## Porosity after porogen burnout with thickness shrinkage

### Problem

A polyarylene film on a rigid substrate has the thickness $t_0 =$ 200 nm before burnout. It consists of skeleton and porogen without voids, and the porogen occupies the volume fraction $f_0 =$ 25%. Burnout removes all the porogen. The substrate clamps the film, so its lateral area $A$ stays fixed, while its thickness shrinks by the fraction

$$s=\frac{t_0-t_1}{t_0},$$

with $t_1$ the final thickness and $s =$ 3%. The volume of the skeleton material itself is conserved. Porosity $\phi$ is the void volume divided by the total film volume after burnout.

1. Derive $\phi(f_0,s)$ and evaluate it.
2. Find the void volume per unit area, and account for the porogen volume that does not become void.
3. Find the largest shrinkage for which a film with the same $f_0$ keeps a porosity of at least $\phi_{\min} =$ 20%.

### Solution

**1. Porosity.** Before burnout the skeleton volume is

$$V_\mathrm{s}=(1-f_0)\,A\,t_0 .$$

After burnout the film volume is $A\,t_1=A\,t_0(1-s)$. The skeleton fills the fraction $1-\phi$ of it, so conservation of skeleton volume gives

$$(1-\phi)\,A\,t_0(1-s)=(1-f_0)\,A\,t_0 .$$

The area and the initial thickness cancel:

$$\boxed{\phi=1-\frac{1-f_0}{1-s}=\frac{f_0-s}{1-s}}$$

The second form shows that $\phi\ge 0$ requires $s\le f_0$. At $s=f_0$ the film has collapsed to dense skeleton.

For the given film, the final thickness is $t_1=t_0(1-s)=$ 194 nm, and the skeleton volume per unit area is $(1-f_0)t_0=$ 150 nm. Hence

$$\phi=1-\frac{150\ \mathrm{nm}}{194\ \mathrm{nm}}=0.227,$$

or 22.7%.

**2. Void volume per unit area.** Multiplying the porosity by the final thickness gives

$$h_\mathrm{v}=\phi\,t_1=(f_0-s)\,t_0=44\ \mathrm{nm}.$$

The porogen initially occupied $f_0t_0=$ 50 nm, again as volume per unit area. The difference,

$$f_0t_0-h_\mathrm{v}=s\,t_0=6\ \mathrm{nm},$$

is the thickness lost by the film. Shrinkage therefore removes void volume and total volume in equal amounts, and the porosity falls below $f_0$.

**3. Shrinkage limit.** At fixed $f_0<1$,

$$\frac{\partial\phi}{\partial s}=-\frac{1-f_0}{(1-s)^2}<0,$$

so the porosity decreases steadily with shrinkage, and the limit is reached where $\phi=\phi_{\min}$. Solving the boxed formula for $s$ gives

$$s_{\max}=1-\frac{1-f_0}{1-\phi_{\min}}=0.0625,$$

or 6.25%. The corresponding smallest final thickness is

$$t_0(1-s_{\max})=187.5\ \mathrm{nm}.$$

The given shrinkage of 3% lies below this limit, so the film meets the porosity requirement.

The porosity falls ever more steeply as the shrinkage grows, from $f_0$ at $s=0$ to zero at $s=f_0$. The curve shows $\phi(f_0,s)$ for the fixed porogen fraction $f_0=$ 25%, with the required porosity $\phi_{\min}$ as a horizontal line and the given shrinkage and $s_{\max}$ as vertical lines. The curve crosses $\phi_{\min}$ at $s_{\max}$, and the given film lies to the left of this crossing.

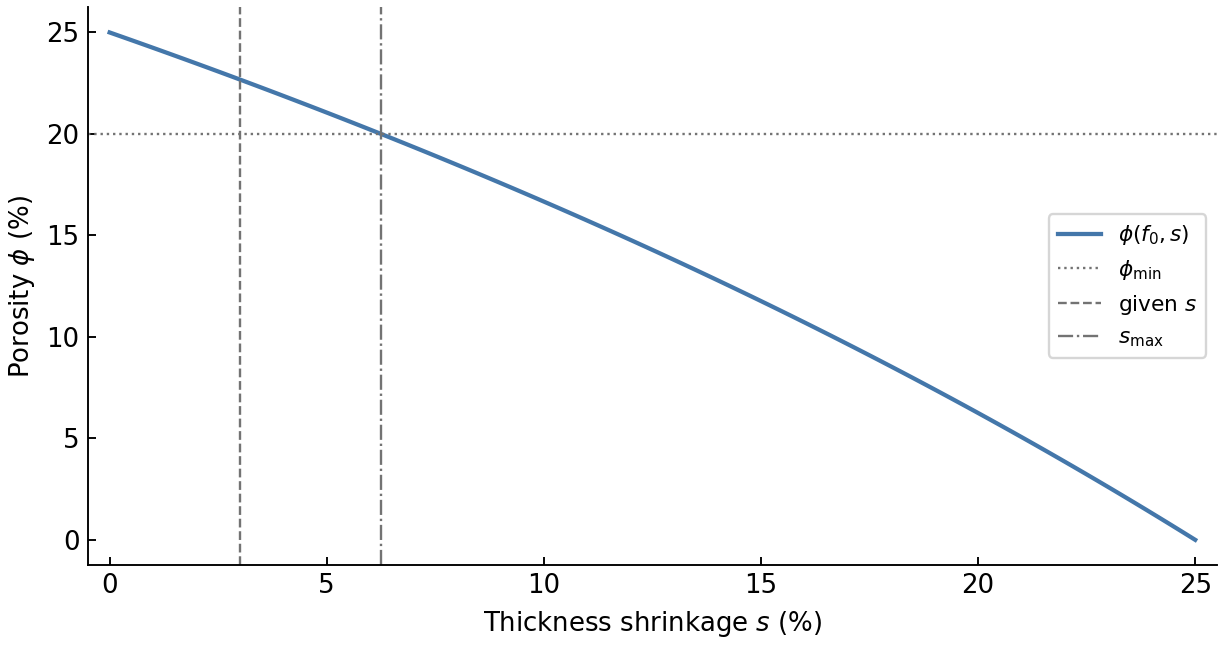

